When copper oxidizes to Cu₂O, the scale stops growing if the oxygen pressure at its outer face falls to the dissociation pressure, where metal and oxide coexist. At 1000 °C that pressure is so low that a growth experiment never goes near it. We are going to estimate it anyway, from growth constants between 1 and 50 Torr.

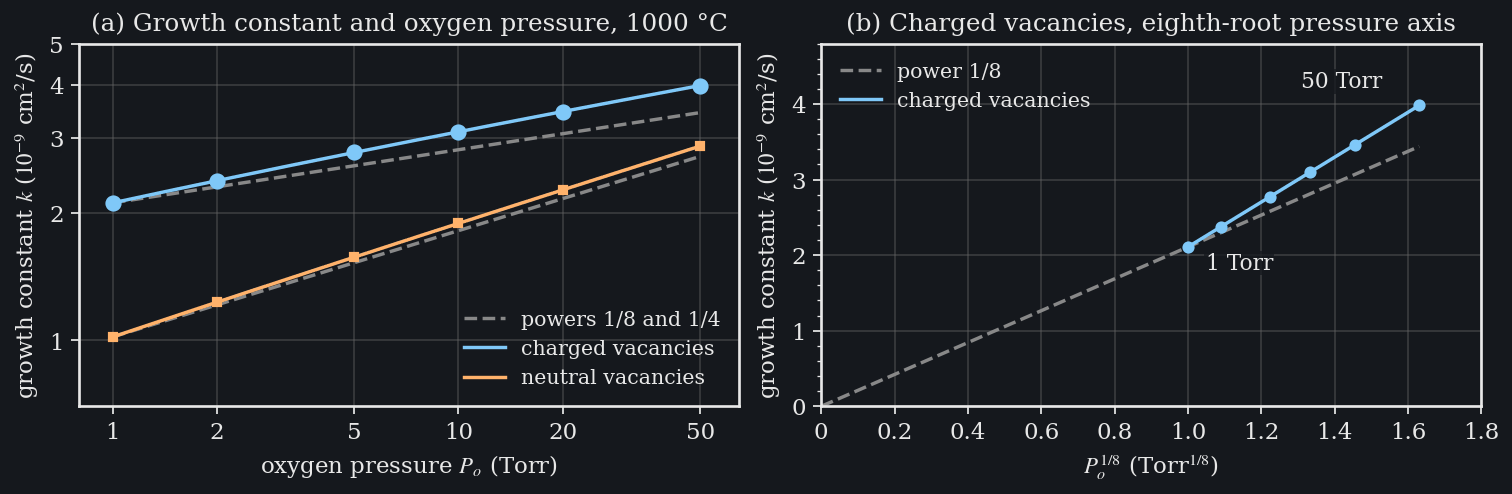

These are calculated curves for an ideal scale of Cu₂O alone, growing by diffusion of copper vacancies. The growth constant $k$ is defined by $X\,dX/dt=k$, with $X$ the scale thickness. Blue is for singly charged vacancies, orange for neutral ones.

Stay with blue, and come to panel (b). One absorbed oxygen atom, half a molecule, creates two charged vacancies and two holes. Four particles share half a molecule, so the vacancy concentration follows the eighth root of pressure. Growth is driven by the difference in concentration between the two faces of the scale:

$$k=A\left(P_o^{1/8}-P_i^{1/8}\right).$$

Here $P_o$ is the gas pressure, $P_i$ the dissociation pressure, and $A$ contains the vacancy diffusivity and everything else that doesn't depend on pressure. On this axis the blue points must lie on a straight line, and that line must reach $k=0$ at $x_0=P_i^{1/8}$, well to the left of the last point.

You could lay a ruler along the blue line and extend it down to zero. The dashed line lets you make the same extrapolation from two lengths within the plotted range. It runs from the origin through the 1 Torr point, where the horizontal coordinate is exactly 1. Its slope is therefore $A(1-x_0)$, while the blue slope is $A$. From that shared point to the right-hand end, both lines cover the same horizontal distance, so

$$x_0=\frac{\text{gap between blue and dashed at 50 Torr}}{\text{rise of blue from 1 to 50 Torr}}.$$

Please take both readings now. The small ticks on the vertical axis are 0.2 apart. Notice that $A$ has cancelled: you may measure both lengths in millimetres on the screen.

Your quotient should lie somewhere between 0.26 and 0.32. I'll continue with 0.30. Square it three times:

$$0.30^8=6.6\times10^{-5}.$$

So $P_i$ is about $7\times10^{-5}$ Torr, more than four orders of magnitude below the lowest pressure plotted. The value put into the calculation was $5\times10^{-5}$ Torr.

How good is this estimate? Take the ends of that range of readings. A quotient of 0.26 gives $2\times10^{-5}$ Torr, and 0.32 gives $1.1\times10^{-4}$ Torr. A small relative error in $x_0$ becomes eight times larger in $P_i$. We have the order of magnitude, and little more.

Now let us make the number predict something. The orange curve in panel (a) was calculated with the same dissociation pressure, but neutral vacancies bring no holes, so the root is the fourth. What must be subtracted is then $P_i^{1/4}=x_0^2$, only 0.09. Each dashed line in this panel is the pure power law, started at the 1 Torr point. At 50 Torr the solid curves should exceed them by the factors

$$\text{blue: }\frac{1-0.30/1.63}{1-0.30}=1.17,\qquad
\text{orange: }\frac{1-0.09/2.66}{1-0.09}=1.06,$$

where 1.63 and 2.66 are the eighth and fourth roots of 50. On a logarithmic axis, ratios become lengths. The blue gap at the right-hand edge should therefore be about two and a half times as tall as the orange one. Hold a pencil against the screen and check.

That comparison also tells you which data carry information about the metal side of the scale. The eighth root lifts a tiny pressure into something you can measure with a pencil; the fourth root leaves much less of it.

Before you try this on your own furnace data, consider what else moves the intercept. In real copper, thermochemical data put $P_i$ at a few $10^{-4}$ Torr, several times higher than in this model. The real growth constant is also more than ten times larger, though a common factor in $k$ would cancel, as we saw. The harder problem is the assumption of a single kind of vacancy. Add 20% neutral vacancies to the charged ones, and the plot in panel (b) stays straight to better than 1%, yet the inferred $P_i$ rises about fivefold. Coulomb attraction between the charged defects has an effect of similar size. A fivefold change in pressure is only a factor $5^{1/8}=1.22$ in $x_0$, from 0.29 to about 0.35. A straight line doesn't certify the pressure you extract from it.

With real data, then, I would run the argument the other way. Take $P_i$ from thermochemistry. Even if it is wrong by a factor of two, its eighth root is wrong by only 9%. Mark that point on the horizontal axis of panel (b), and see how closely your line aims at it.